\section{Reduction of radial oscillator matrix elements to Talmi integrals}

\subsection{Premises and conventions}

A particle of mass $m$ moves in three dimensions under the Hamiltonian
\begin{equation}
H_0=-\frac{\hbar^2}{2m}\nabla^2+\frac12 m\omega^2r^2 ,\qquad
b=\sqrt{\frac{\hbar}{m\omega}},\qquad x=\frac rb .
\label{eq:H0}
\end{equation}
Its stationary states are written $R_{nl}(r)Y_{lM}(\theta,\varphi)$, where $l=0,1,2,\dots$ is the orbital quantum number and $n=0,1,2,\dots$ is the degree of the polynomial in $x^2$ found below. The radial functions are real, positive for small positive $r$, and normalised by $\int_0^\infty R_{nl}^2r^2\,dr=1$.

For a real function $V(r)$ the radial matrix element is
\begin{equation}
\langle nl|V|n'l'\rangle=\int_0^\infty R_{nl}(r)\,V(r)\,R_{n'l'}(r)\,r^2\,dr .
\label{eq:def}
\end{equation}
The angular integral is kept separate. For the operator $V(r)$ alone, orthogonality of the spherical harmonics selects $l=l'$. For an operator $V(r)Y_{LM}$, parity makes the angular integral vanish unless $l+L+l'$ is even, so an even $L$ connects states with $l+l'$ even. This case is treated here, and
\begin{equation}
\lambda=\frac{l+l'}2
\end{equation}
is then an integer. The potential is assumed to satisfy
\begin{equation}
\int_0^\infty x^{2p+2}e^{-x^2}|V(bx)|\,dx<\infty ,\qquad
p=\lambda,\lambda+1,\dots,\lambda+n+n' .
\label{eq:cond}
\end{equation}

\subsection{The radial functions}

With $E=\varepsilon\hbar\omega$ the radial Schr\"odinger equation reads
\begin{equation}
\frac{d^2R}{dx^2}+\frac2x\frac{dR}{dx}
+\left[2\varepsilon-x^2-\frac{l(l+1)}{x^2}\right]R=0 .
\label{eq:radial}
\end{equation}
Put $R=f\,w$ with $f=x^le^{-x^2/2}$. The derivatives of the prefactor are
\begin{equation}
\frac{f'}f=\frac lx-x,\qquad
\frac{f''}f=\frac{l(l-1)}{x^2}-2l-1+x^2 .
\end{equation}
Insertion in \eqref{eq:radial} cancels the terms in $x^2$ and $1/x^2$ that multiply $w$ and leaves
\begin{equation}
\frac{d^2w}{dx^2}+2\left(\frac{l+1}x-x\right)\frac{dw}{dx}+(2\varepsilon-2l-3)w=0 .
\end{equation}
In the variable $t=x^2$ one has $dw/dx=2x\,dw/dt$ and $d^2w/dx^2=4t\,d^2w/dt^2+2\,dw/dt$. Division by 4 gives
\begin{equation}
t\frac{d^2w}{dt^2}+(\alpha+1-t)\frac{dw}{dt}+\nu w=0,\qquad
\alpha=l+\frac12,\quad \nu=\frac{\varepsilon-l-\frac32}{2} .
\label{eq:lag}
\end{equation}
A power series $w=\sum_kc_kt^k$ solves this equation if
\begin{equation}
(k+1)(k+\alpha+1)\,c_{k+1}=(k-\nu)\,c_k .
\label{eq:rec}
\end{equation}
For $\nu=n$ the series ends at $k=n$, and the energy is
\begin{equation}
E_{nl}=\hbar\omega\left(2n+l+\frac32\right).
\label{eq:E}
\end{equation}

The polynomial is the Laguerre polynomial, defined by
\begin{equation}
L_n^{(\alpha)}(t)=\frac{t^{-\alpha}e^t}{n!}\frac{d^n}{dt^n}\left(e^{-t}t^{n+\alpha}\right).
\label{eq:rod}
\end{equation}
To see this, apply the Leibniz rule with $k$ derivatives on $e^{-t}$ and $n-k$ on the power:
\begin{equation}
L_n^{(\alpha)}(t)=\sum_{k=0}^n\frac{(-1)^k}{k!\,(n-k)!}\,
\frac{\Gamma(n+\alpha+1)}{\Gamma(k+\alpha+1)}\,t^k .
\label{eq:coef}
\end{equation}
The ratio of successive coefficients is $-(n-k)/[(k+1)(k+\alpha+1)]$, in agreement with \eqref{eq:rec}. The coefficient at $k=0$ is positive, as the sign convention requires.

For the normalisation, multiply \eqref{eq:rod} by $t^{\alpha}e^{-t}t^j$ with an integer $j$, $0\le j\le n$, and integrate by parts $n$ times. The boundary terms vanish at $t=0$ because $\alpha>-1$, and at infinity because of the exponential. Hence
\begin{equation}
\int_0^\infty t^{\alpha+j}e^{-t}L_n^{(\alpha)}\,dt
=\frac{(-1)^n}{n!}\int_0^\infty\frac{d^nt^j}{dt^n}\,e^{-t}t^{n+\alpha}\,dt
=\begin{cases}0,&j<n,\\(-1)^n\,\Gamma(n+\alpha+1),&j=n.\end{cases}
\end{equation}
The first case makes polynomials of different degree and equal $\alpha$ orthogonal with weight $t^\alpha e^{-t}$. The second, multiplied by the leading coefficient $(-1)^n/n!$, gives
\begin{equation}
\int_0^\infty t^\alpha e^{-t}\left[L_n^{(\alpha)}(t)\right]^2dt=\frac{\Gamma(n+\alpha+1)}{n!}.
\label{eq:norm}
\end{equation}
Since $x^{2l+2}dx=\frac12t^{\alpha}dt$, the normalised radial functions are
\begin{equation}
R_{nl}(r)=\frac{N_{nl}}{b^{3/2}}\,x^le^{-x^2/2}L_n^{(l+1/2)}(x^2),\qquad
N_{nl}^2=\frac{2\,n!}{\Gamma(n+l+\frac32)} .
\label{eq:R}
\end{equation}

\subsection{The finite sum}

Insert \eqref{eq:R} in \eqref{eq:def}. The factor $b^{-3}$ cancels against $r^2dr=b^3x^2dx$, so
\begin{equation}
\langle nl|V|n'l'\rangle=N_{nl}N_{n'l'}\int_0^\infty x^{2\lambda+2}e^{-x^2}
L_n^{(l+1/2)}(x^2)\,L_{n'}^{(l'+1/2)}(x^2)\,V(bx)\,dx .
\label{eq:insert}
\end{equation}
Expand both polynomials by \eqref{eq:coef}, with summation indices $k$ and $k'$. Each term contains $x^{2(\lambda+k+k')+2}$. Collect the terms with the same $q=k+k'$ and set $p=\lambda+q$. Because $0\le k\le n$ and $0\le k'\le n'$, $p$ runs from $\lambda$ to $\lambda+n+n'$. The sum is finite and each of its integrals converges by \eqref{eq:cond}, so sum and integral may be exchanged.

Define the Talmi integral
\begin{equation}
I_p=\frac{2}{\Gamma(p+\frac32)}\int_0^\infty x^{2p+2}e^{-x^2}V(bx)\,dx .
\label{eq:talmi}
\end{equation}
The integral left in each term is $\frac12\Gamma(p+\frac32)I_p$. The remaining constants follow from
\begin{equation}
N_{nl}\,\frac{\Gamma(n+l+\frac32)}{k!\,(n-k)!}
=\binom nk\sqrt{\frac{2\,\Gamma(n+l+\frac32)}{n!}}
\end{equation}
and the same relation for the primed state. The two factors $\sqrt2$ cancel the factor $\frac12$. The result is
\begin{equation}
\boxed{\;\langle nl|V|n'l'\rangle=\sum_{p=\lambda}^{\lambda+n+n'}B(nl,n'l',p)\,I_p\;}
\label{eq:main}
\end{equation}
with, for $q=p-\lambda$,
\begin{equation}
\begin{aligned}
B(nl,n'l',p)={}&(-1)^{q}\,\Gamma(p+\tfrac32)
\sqrt{\frac{\Gamma(n+l+\frac32)\,\Gamma(n'+l'+\frac32)}{n!\,n'!}}\\
&\times\sum_{k=0}^{n}\frac{\binom nk\binom{n'}{q-k}}
{\Gamma(k+l+\frac32)\,\Gamma(q-k+l'+\frac32)} .
\end{aligned}
\label{eq:B}
\end{equation}
Here $\binom{n'}{j}=0$ unless $0\le j\le n'$. The coefficients contain neither $V$ nor $b$: the potential enters through the $n+n'+1$ numbers $I_p$ alone. The nonzero terms of the sum over $k$ are positive, and there is at least one for each $q$ from 0 to $n+n'$, so $B$ has the sign $(-1)^{q}$.

\subsection{Special cases and checks}

For $n=n'=0$ and $l=l'$, \eqref{eq:B} gives $B(0l,0l,l)=1$. Therefore
\begin{equation}
I_p=\langle 0p|V|0p\rangle ,
\end{equation}
so a Talmi integral is the mean of $V$ in the state with $n=0$ and $l=p$. For $l\ne l'$ the simplest element is
\begin{equation}
\langle 02|V|00\rangle=\frac{\Gamma(\frac52)}{\sqrt{\Gamma(\frac72)\Gamma(\frac32)}}\,I_1
=\sqrt{\frac35}\,I_1 .
\label{eq:off}
\end{equation}

For $V=1$ the integral in \eqref{eq:talmi} equals $\frac12\Gamma(p+\frac32)$, so $I_p=1$. Orthonormality at equal $l$ then requires
\begin{equation}
\sum_pB(nl,n'l,p)=\delta_{nn'} .
\label{eq:sum0}
\end{equation}
For $V=r^2$ one finds $I_p=b^2\,\Gamma(p+\frac52)/\Gamma(p+\frac32)=b^2(p+\frac32)$. The virial theorem for a quadratic potential gives $\frac12m\omega^2\langle r^2\rangle=\frac12E_{nl}$, and with \eqref{eq:E} this becomes
\begin{equation}
\sum_p\left(p+\frac32\right)B(nl,nl,p)=2n+l+\frac32 .
\label{eq:sum1}
\end{equation}

The $s$ states with $n,n'\le1$ have the coefficients
\begin{equation}
\begin{aligned}
\langle00|V|00\rangle&=I_0,\\
\langle10|V|00\rangle&=\sqrt{\tfrac32}\,(I_0-I_1),\\
\langle10|V|10\rangle&=\tfrac32I_0-3I_1+\tfrac52I_2 .
\end{aligned}
\label{eq:s}
\end{equation}
They obey \eqref{eq:sum0}: the coefficients in the three lines add up to 1, 0 and 1. In the last line, \eqref{eq:sum1} reads $\frac94-\frac{15}2+\frac{35}4=\frac72$, as it should for $n=1$, $l=0$.

\subsection{Coulomb and Gaussian potentials}

For $V=1/r=1/(bx)$ the substitution $t=x^2$ gives
\begin{equation}
I_p=\frac{2}{b\,\Gamma(p+\frac32)}\int_0^\infty x^{2p+1}e^{-x^2}dx
=\frac{1}{b\,\Gamma(p+\frac32)}\int_0^\infty t^pe^{-t}dt
=\frac{p!}{b\,\Gamma(p+\frac32)} .
\label{eq:coul}
\end{equation}
The last step uses that $p$ is a non-negative integer. In particular $I_0=2/(\sqrt\pi\,b)$, $I_1=\frac23I_0$ and $I_2=\frac8{15}I_0$, and \eqref{eq:s} becomes
\begin{equation}
\langle00|\tfrac1r|00\rangle=\frac{2}{\sqrt\pi\,b},\qquad
\langle10|\tfrac1r|00\rangle=\frac1{\sqrt6}\,\frac{2}{\sqrt\pi\,b},\qquad
\langle10|\tfrac1r|10\rangle=\frac56\,\frac{2}{\sqrt\pi\,b} .
\label{eq:coulS}
\end{equation}

For $V=e^{-r^2/a^2}$ with $a>0$ the two exponentials combine to $e^{-\beta x^2}$, where $\beta=1+b^2/a^2$. The substitution $y=\sqrt\beta\,x$ takes out the factor $\beta^{-(p+3/2)}$ and leaves the integral of the case $V=1$:
\begin{equation}
I_p=\left(1+\frac{b^2}{a^2}\right)^{-(p+3/2)} .
\label{eq:gauss}
\end{equation}

\subsection{Illustration: a donor at the centre of a silicon nanocrystal}

The nanocrystal is represented by a model with one electron, one isotropic effective mass and the parabolic confinement of \eqref{eq:H0}. The effective mass is assumed to be 0.3 free-electron masses, and the oscillator length is assumed to be $b=$ 2 nm. The donor adds
\begin{equation}
V(r)=-\frac Cr-U e^{-r^2/a^2},\qquad C=\frac{e^2}{4\pi\epsilon_0\epsilon_r},
\end{equation}
where $e$ is the elementary charge. The screening is taken as homogeneous, with the static dielectric constant of bulk silicon at 300 K, $\epsilon_r=$ 11.7 (compiled value, Ioffe Institute). The Gaussian stands for a short-range attraction at the donor site, with assumed depth $U=$ 0.5 eV and assumed range $a=$ 0.5 nm. Energies are counted from the minimum of the confining potential.

These inputs give $\hbar\omega=\hbar^2/(mb^2)=$ 63.50 meV and $C=$ 0.1231 eV nm. Since $V$ is attractive, it is convenient to use the positive numbers $w_p=-I_p$. By linearity, \eqref{eq:coul} and \eqref{eq:gauss} yield
\begin{equation}
w_p=\frac{C\,p!}{b\,\Gamma(p+\frac32)}+U\left(1+\frac{b^2}{a^2}\right)^{-(p+3/2)} .
\end{equation}
Their values in meV are:

\begin{center}
\begin{tabular}{cccc}
\hline
$p$ & Coulomb part & Gaussian part & $w_p$\\
\hline
0 & 69.437 & 7.133 & 76.570\\
1 & 46.291 & 0.420 & 46.711\\
2 & 37.033 & 0.025 & 37.058\\
\hline
\end{tabular}
\end{center}

In the space of the two $s$ states $n=0$ and $n=1$, \eqref{eq:E} and \eqref{eq:s} give the matrix elements of $H=H_0+V$:
\begin{equation}
\begin{aligned}
H_{00}&=\tfrac32\hbar\omega-w_0,\\
H_{11}&=\tfrac72\hbar\omega-\tfrac32w_0+3w_1-\tfrac52w_2,\\
H_{01}&=-\sqrt{\tfrac32}\,(w_0-w_1).
\end{aligned}
\end{equation}
Numerically, $H_{00}$ is 18.68 meV, $H_{11}$ is 154.88 meV and $|H_{01}|$ is 36.57 meV. The lower root of the $2\times2$ secular equation is
\begin{equation}
E_-=\frac{H_{00}+H_{11}}2-\sqrt{\left(\frac{H_{11}-H_{00}}2\right)^2+H_{01}^2} .
\end{equation}
Its value is 9.48 meV.

The Hamiltonian $H$ is bounded below: the kinetic and Coulomb terms together are bounded by the hydrogenic ground-state energy $-mC^2/(2\hbar^2)$, the confinement by 0 and the Gaussian term by $-U$. The Rayleigh--Ritz principle therefore makes $E_-$ an upper bound to the ground-state energy of the model. Without the donor that energy is $\frac32\hbar\omega=$ 95.25 meV. The donor thus lowers the ground state of the model by at least
\begin{equation}
D=\frac32\hbar\omega-E_- ,
\end{equation}
which is 85.77 meV.

The bound $D$ from the two $s$ states is compared with the bound $w_0$ from the state $n=0$ alone, as the oscillator length $b$ varies at fixed effective mass (0.3 free-electron masses), $\epsilon_r=$ 11.7, $U=$ 0.5 eV and $a=$ 0.5 nm. Both bounds fall as the confinement becomes wider, and including the state $n=1$ gives the larger guaranteed lowering throughout the range shown.

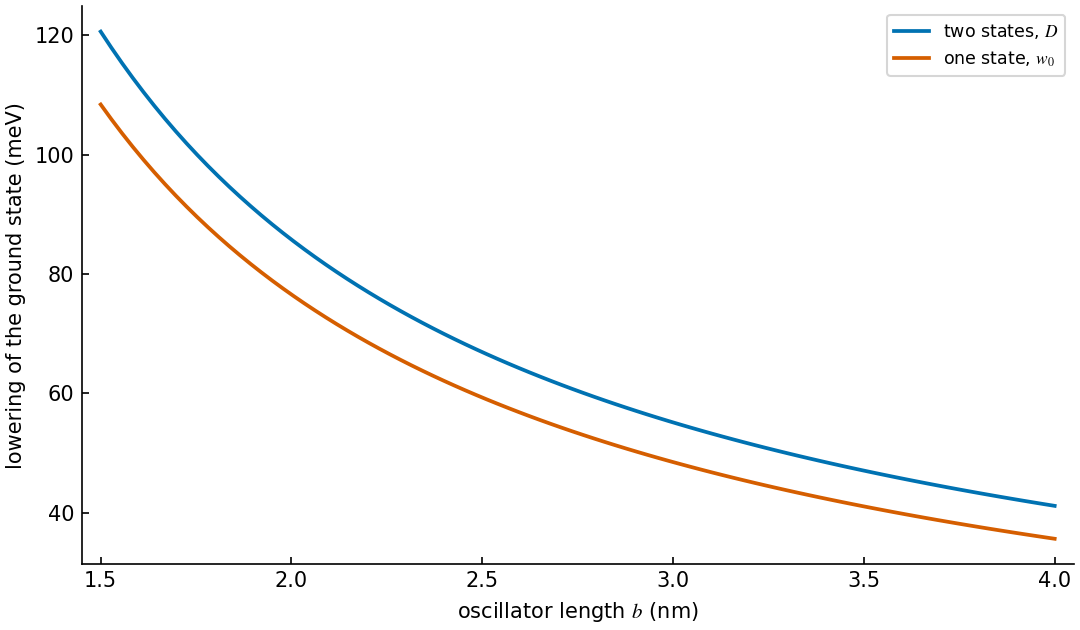

